## Appendix: Benson-type Madelung sum for tetragonally strained MgO

### Problem

A (001) film of rock-salt MgO is held at an equal biaxial strain $\varepsilon_\parallel$ along the cube axes $x$ and $y$ and carries no stress along its normal $z$. Its interior is modelled as an infinite, homogeneously strained lattice of point charges $\pm Ze$.

| Quantity | Value | Status |
|---|---|---|
| In-plane strain $\varepsilon_\parallel$ | −0.02 | given |
| Elastic constant $C_{11}$ | 306 GPa | compiled value (Råsander 2015) |
| Elastic constant $C_{12}$ | 95 GPa | compiled value (Råsander 2015) |
| Unstrained nearest-neighbour distance $d_0$ | 0.21 nm | assumed |
| Ionic charge number $Z$ | 2 | assumed |

The unstrained crystal is free of stress, the normal strain follows from linear elasticity, and the ions follow the homogeneous deformation. SI units are used, and tensile stress counts as positive. The Coulomb energies, stresses and moduli below rest on the assumed $d_0$ and $Z$ and are therefore properties of the model.

**(a)** Derive an exponentially convergent series for the Madelung sum of a rock-salt lattice with unequal spacings along its three axes.

**(b)** Reduce it to Benson's formula for the cubic lattice.

**(c)** Evaluate the sum for the cubic and the strained lattice, bound the truncation error, and check the values against Ewald summation. Find the Coulomb energy per formula unit.

**(d)** Find the Coulomb contributions to the in-plane and normal stresses of the film.

**(e)** Split the change of the Coulomb energy into a volume part and a shape part, and find the Coulomb contribution to $C_{11}-C_{12}$.

### Solution

#### (a) The anisotropic series

Let the nearest-neighbour distances along $x$, $y$ and $z$ be $a$, $b$ and $c$. The site $(x,y,z)=(la,mb,nc)$, with integers $l,m,n$, carries the charge $(-1)^{l+m+n}Ze$ and lies at the distance $r=\sqrt{x^2+y^2+z^2}$ from the cation at the origin. The volume per formula unit is $V=2abc$.

The sum of $(-1)^{l+m+n}/r$ does not converge absolutely, so its meaning has to be fixed before its terms are rearranged. We define

$$
S=\lim_{\kappa\to0^+}S(\kappa),\qquad
S(\kappa)=-{\sum_{l,m,n}}'\,(-1)^{l+m+n}\,\frac{f(r)}{r},\qquad
f(r)=(1+\kappa r)\,e^{-\kappa r}, \tag{1}
$$

where the prime omits the origin. The factor $f$ tends to 1 at every site as $\kappa\to0$. For $\kappa>0$ the sum converges absolutely and may be taken in any order.

The quantity $S$ is an inverse length. The other ions produce the potential $-ZeS/4\pi\epsilon_0$ at a cation and the opposite potential at an anion. Half the sum of charge times potential over the two ions gives the Coulomb energy per formula unit,

$$
E=-\Lambda S,\qquad \Lambda=\frac{Z^2e^2}{4\pi\epsilon_0}. \tag{2}
$$

Writing $1/r=(x^2+y^2+z^2)/r^3$ splits the sum into three parts, $S(\kappa)=S_x(\kappa)+S_y(\kappa)+S_z(\kappa)$, with

$$
S_z(\kappa)=-\sum_{n\neq0}(-1)^n\,(nc)^2\sum_{l,m}(-1)^{l+m}\,\frac{f(r)}{r^3} \tag{3}
$$

and corresponding expressions for $S_x$ and $S_y$. The weight $z^2$ removes the plane $n=0$, which contains the omitted origin. Every remaining plane is a complete two-dimensional lattice on which the summand is smooth, so Poisson's summation formula applies to it.

The transform that is needed follows from the two-dimensional Fourier transform of the Yukawa potential. With $\boldsymbol\rho=(x,y)$ and $\gamma=\sqrt{G^2+\kappa^2}$,

$$
\int d^2\rho\;e^{-i\mathbf G\cdot\boldsymbol\rho}\,\frac{e^{-\kappa r}}{r}=\frac{2\pi}{\gamma}\,e^{-\gamma|z|}.
$$

The operator $-z^{-1}\partial_z$ turns $e^{-\kappa r}/r$ into $f(r)/r^3$. Applied to both sides at $z\neq0$, it gives

$$
\int d^2\rho\;e^{-i\mathbf G\cdot\boldsymbol\rho}\,\frac{f(r)}{r^3}=\frac{2\pi}{|z|}\,e^{-\gamma|z|}. \tag{4}
$$

On the lattice, the sign $(-1)^{l+m}$ equals $e^{i\pi(x/a+y/b)}$. This phase shifts the reciprocal lattice of the plane by half a period in each direction, to the vectors $\mathbf G=\pi(p/a,\,q/b)$ with $p$ and $q$ odd integers of either sign. Poisson's formula then reads

$$
\sum_{l,m}(-1)^{l+m}\,\frac{f(r)}{r^3}=\frac{2\pi}{ab\,|z|}\sum_{p,q\ \mathrm{odd}}e^{-\gamma_{pq}|z|},\qquad
\gamma_{pq}=\sqrt{\frac{\pi^2p^2}{a^2}+\frac{\pi^2q^2}{b^2}+\kappa^2}.
$$

Insert this in (3) with $|z|=|n|c$. The planes $n$ and $-n$ contribute equally, so

$$
S_z(\kappa)=\frac{4\pi c}{ab}\sum_{p,q\ \mathrm{odd}}\;\sum_{n=1}^{\infty}(-1)^{n+1}\,n\,e^{-n\gamma_{pq}c}.
$$

The inner sum is the derivative of a geometric series. For $v>0$,

$$
\sum_{n=1}^{\infty}(-1)^{n+1}\,n\,e^{-nv}=\frac{e^{-v}}{(1+e^{-v})^2}=\frac14\,\operatorname{sech}^2\frac v2 .
$$

The four sign combinations of $p$ and $q$ cancel the factor $1/4$. From here on, $\sum^{+}$ denotes the sum over positive odd $p$ and $q$:

$$
S_z(\kappa)=\frac{4\pi c}{ab}\,{\sum}^{+}\operatorname{sech}^2\frac{\gamma_{pq}c}{2}. \tag{5}
$$

None of the vectors $\mathbf G$ vanishes, and the terms fall exponentially with $G$. The series (5) and its derivatives with respect to $\kappa$ and the spacings therefore converge uniformly near $\kappa=0$, and the limit may be taken term by term:

$$
S_z=\frac{4\pi c}{ab}\,{\sum}^{+}\operatorname{sech}^2\!\left(\frac{\pi c}{2}\sqrt{\frac{p^2}{a^2}+\frac{q^2}{b^2}}\right). \tag{6}
$$

The parts $S_x$ and $S_y$ follow by cyclic permutation of $a$, $b$ and $c$.

For the tetragonal lattice put $b=a$ and $t=c/a$. Then $S_x=S_y=A_x/a$ and $S_z=A_z/a$, with the dimensionless series

$$
A_x(t)=\frac{4\pi}{t}\,{\sum}^{+}\operatorname{sech}^2\!\left(\frac{\pi}{2}\sqrt{p^2+\frac{q^2}{t^2}}\right),\qquad
A_z(t)=4\pi t\,{\sum}^{+}\operatorname{sech}^2\!\left(\frac{\pi t}{2}\sqrt{p^2+q^2}\right). \tag{7}
$$

The Madelung constant referred to the in-plane distance $a$, and the energy, are

$$
A(t)=2A_x(t)+A_z(t),\qquad E=-\frac{\Lambda A(t)}{a}. \tag{8}
$$

#### (b) The cubic lattice

At $t=1$ the two series in (7) coincide, and each of the three directions supplies one third of the total. The Madelung constant $M_0=A(1)$, referred to the nearest-neighbour distance, is given by Benson's formula:

$$
M_0=12\pi\sum_{p,q=1,3,5,\dots}\operatorname{sech}^2\!\left(\frac{\pi}{2}\sqrt{p^2+q^2}\right). \tag{9}
$$

All terms are positive, so every partial sum is a lower bound. The first term is $12\pi\operatorname{sech}^2(\pi/\sqrt2)$ = 1.733, which is 99.15 % of the value $M_0$ = 1.747565 found in part (c).

#### (c) Numerical values

**Geometry.** Hooke's law with vanishing normal stress reads $C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_\parallel=0$. Hence

- $\varepsilon_{zz}=-2(C_{12}/C_{11})\,\varepsilon_\parallel$ = 0.01242,
- $a=d_0(1+\varepsilon_\parallel)$ = 0.20580 nm,
- $c=d_0(1+\varepsilon_{zz})$ = 0.21261 nm,
- $t=c/a$ = 1.033080.

**Truncation error.** Let $A^{(N)}$ be the sum restricted to $p,q\le N$, with $N$ odd, and take $t\ge1$. The argument $w$ of every term in (7) satisfies

$$
2w\ge\frac{\pi}{t}\sqrt{p^2+q^2}\ge\frac{\pi(p+q)}{\sqrt2\,t}.
$$

Since $\operatorname{sech}^2w<4e^{-2w}$, each term is below $4\xi^{p+q}$, where $\xi=\exp[-\pi/(\sqrt2\,t)]$. An omitted term has $p\ge N+2$ or $q\ge N+2$. Summing the geometric series for these two cases and restoring the prefactors gives

$$
0<A-A^{(N)}<32\pi\left(t+\frac2t\right)\frac{\xi^{N+3}}{(1-\xi^2)^2}. \tag{10}
$$

The partial sums are listed below. The column $M_0$ belongs to the cubic lattice, and the last three columns belong to the film.

| $N$ | Terms per series | $M_0$ | $A_x$ | $A_z$ | $A$ |
|---|---|---|---|---|---|
| 1 | 1 | 1.7326660 | 0.5989117 | 0.5167499 | 1.7145733 |
| 3 | 4 | 1.7475278 | 0.6045809 | 0.5204279 | 1.7295897 |
| 5 | 9 | 1.7475645 | 0.6045966 | 0.5204353 | 1.7296285 |
| 9 | 25 | 1.7475646 | 0.6045966 | 0.5204353 | 1.7296286 |

For $N=9$ the bound (10) is 8.2 × 10⁻¹⁰ for the cubic lattice and 1.9 × 10⁻⁹ for the film. The values with $N=9$ are used from here on.

**Ewald check.** Split $1/r$ into $\operatorname{erfc}(\eta r)/r$ and $\operatorname{erf}(\eta r)/r$ with $\eta>0$. Sum the first part directly, apply Poisson's formula in three dimensions to the second, and remove its value $2\eta/\sqrt\pi$ at the origin. The result is

$$
S=\frac{2\eta}{\sqrt\pi}-{\sum_{l,m,n}}'\,(-1)^{l+m+n}\,\frac{\operatorname{erfc}(\eta r)}{r}-\frac{4\pi}{a^2c}\sum_{\mathbf K}\frac{e^{-K^2/4\eta^2}}{K^2}, \tag{11}
$$

where $\mathbf K=\pi(p/a,\,q/a,\,s/c)$ and $p,q,s$ are odd integers of either sign. Take $\eta a=3/2$, direct-lattice indices up to 3 in magnitude and reciprocal indices up to 5. Equation (11) then gives $aS$ = 1.7475646 for the cubic lattice and $aS$ = 1.7296286 for the film. Both agree with the last row of the table within the bound (10).

**Energy.** The assumed charge gives $\Lambda$ = 5.7599 eV nm. From (8), the energy per formula unit of the unstrained lattice is

$E_0$ = −(5.7599 eV nm)(1.74756)/(0.21 nm) = -47.932 eV,

and that of the film is

$E$ = −(5.7599 eV nm)(1.72963)/(0.20580 nm) = -48.408 eV.

The strain changes the Coulomb energy by $\Delta E=E-E_0$ = -0.4762 eV per formula unit.

#### (d) Coulomb stresses

The three parts of the sum are logarithmic derivatives of $S$. Direct differentiation gives

$$
-z\,\frac{\partial}{\partial z}\frac{f(r)}{r}=\left(1-\kappa\frac{\partial}{\partial\kappa}\right)\frac{z^2f(r)}{r^3}.
$$

At a lattice site $z\,\partial_z$ acts as $c\,\partial_c$, so summation over the lattice yields $-c\,\partial_cS(\kappa)=(1-\kappa\,\partial_\kappa)S_z(\kappa)$. By (5), the term $\kappa\,\partial_\kappa S_z(\kappa)$ vanishes as $\kappa\to0$. Therefore

$$
S_z=-c\,\frac{\partial S}{\partial c},\qquad\text{and for } b=a:\quad A_z=-t\,\frac{dA}{dt}. \tag{12}
$$

The same argument holds along $x$ and $y$. A normal stress is the derivative of the energy with respect to the logarithm of the corresponding spacing, divided by the current volume. With (2) and (12), the Coulomb parts are

$$
\sigma^{\mathrm C}_{zz}=\frac{c}{V}\frac{\partial E}{\partial c}=\frac{\Lambda}{2a^3c}\,A_z,\qquad
\sigma^{\mathrm C}_{xx}=\sigma^{\mathrm C}_{yy}=\frac{\Lambda}{2a^3c}\,A_x. \tag{13}
$$

For the film the prefactor is $\Lambda/(2a^3c)$ = 1554 eV/nm³ = 249.0 GPa. This gives $\sigma^{\mathrm C}_{xx}$ = 150.5 GPa and $\sigma^{\mathrm C}_{zz}$ = 129.6 GPa. In the unstrained lattice all three equal $\Lambda M_0/(6d_0^4)$ = 138.2 GPa.

Every term in (7) is positive, so the Coulomb stress is tensile along each axis at any $t$: shortening any one spacing lowers the Coulomb energy. The total normal stress of the film vanishes, so the non-Coulomb forces of the model supply −129.6 GPa along $z$.

#### (e) Volume and shape

Introduce the mean spacing $d=(a^2c)^{1/3}$ and the shape parameter $u=\ln t$, so that $a=d\,e^{-u/3}$ and $c=d\,e^{2u/3}$. The energy becomes

$$
E=-\frac{\Lambda M(u)}{d},\qquad M(u)=t^{1/3}A(t),
$$

where $M(u)$ is the Madelung constant referred to $d$ and $M(0)=M_0$. The energy change separates into a change of volume at cubic shape, followed by a change of shape at fixed volume:

$$
\Delta E=-\Lambda M_0\left(\frac1d-\frac1{d_0}\right)-\frac{\Lambda}{d}\,\bigl[M(u)-M_0\bigr]. \tag{14}
$$

For the film, $d$ = 0.20804 nm, $u$ = 0.03254 and $M(u)$ = 1.748494. The volume part of (14) is -0.4505 eV and the shape part is -0.0257 eV, which is 5.4 % of the total.

To expand the shape part, use (12):

$$
\frac{dM}{du}=t^{1/3}\left(\frac A3-A_z\right)=\frac23\,t^{1/3}\,(A_x-A_z). \tag{15}
$$

This vanishes at $t=1$, so a tetragonal distortion at fixed volume leaves the Coulomb energy unchanged to first order. For the second order define

$$
w_{pq}=\frac\pi2\sqrt{p^2+q^2},\qquad
T={\sum}^{+}w_{pq}\tanh w_{pq}\,\operatorname{sech}^2w_{pq}.
$$

At $u=0$ the argument in $A_z$ changes at the rate $w_{pq}$ per unit of $u$. The argument in $A_x$ changes at the rate $-w_{pq}\,q^2/(p^2+q^2)$, and the symmetry of the sum under $p\leftrightarrow q$ replaces the fraction by $1/2$. Including the derivatives of the prefactors in (7),

$$
\left.\frac{dA_z}{du}\right|_0=\frac{M_0}{3}-8\pi T,\qquad
\left.\frac{dA_x}{du}\right|_0=-\frac{M_0}{3}+4\pi T.
$$

Differentiating (15) once more gives

$$
M(u)=M_0+\tfrac12M_2u^2+O(u^3),\qquad M_2=8\pi T-\tfrac49M_0. \tag{16}
$$

The series gives $T$ = 0.10170 and $M_2$ = 1.7793. The quadratic term of the shape energy is $-\Lambda M_2u^2/(2d)$ = −26.1 meV, against −25.7 meV from the full series in (14).

The shape parameter $u$ is varied at fixed volume in the figure, which compares $M(u)$ from the series (7) with the quadratic form (16). The cubic lattice lies at the minimum $M_0$ = 1.747565, and the film, at $u$ = 0.03254, lies where the two curves nearly coincide. At larger distortions the quadratic form overestimates $M$ for $c>a$ and underestimates it for $c<a$.

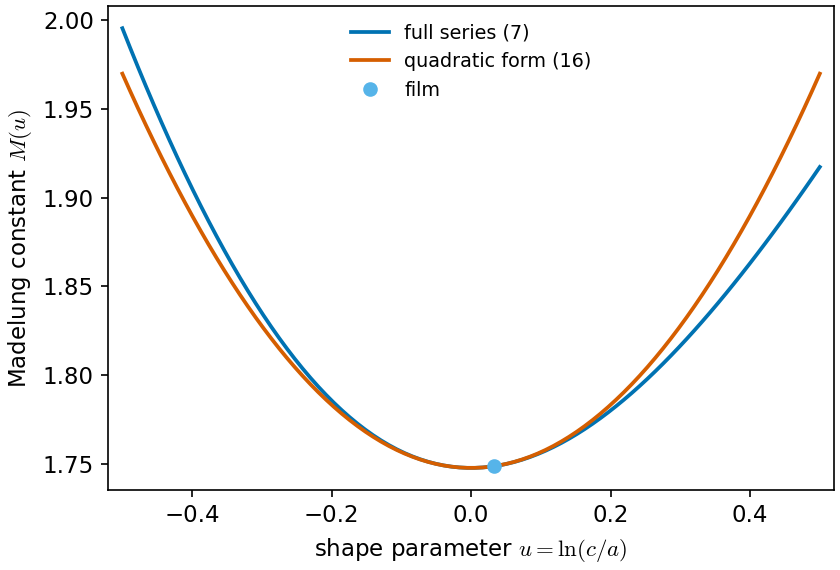

Finally, distort the unstrained crystal at the fixed mean spacing $d=d_0$. To first order the principal strains are $(-u/3,\,-u/3,\,2u/3)$. Their sum is zero, so the elastic energy density of the stress-free cubic crystal is

$$
\tfrac12\,(C_{11}-C_{12})\sum_i\varepsilon_{ii}^2=\tfrac13\,(C_{11}-C_{12})\,u^2.
$$

By (16), the Coulomb part of this energy density is $-\Lambda M_2u^2/(4d_0^4)$. Comparison of the coefficients of $u^2$ gives

$$
(C_{11}-C_{12})^{\mathrm C}=-\frac{3\Lambda M_2}{4d_0^4}. \tag{17}
$$

With $\Lambda/d_0^4$ = 474.5 GPa, this contribution is −633 GPa. Because $M_2$ is positive, the cubic shape is a local maximum of the Coulomb energy along the tetragonal path at fixed volume. The compiled constants give $C_{11}-C_{12}$ = 211 GPa. To reproduce that value with the assumed $Z$ and $d_0$, the non-Coulomb forces of the model must contribute 844 GPa.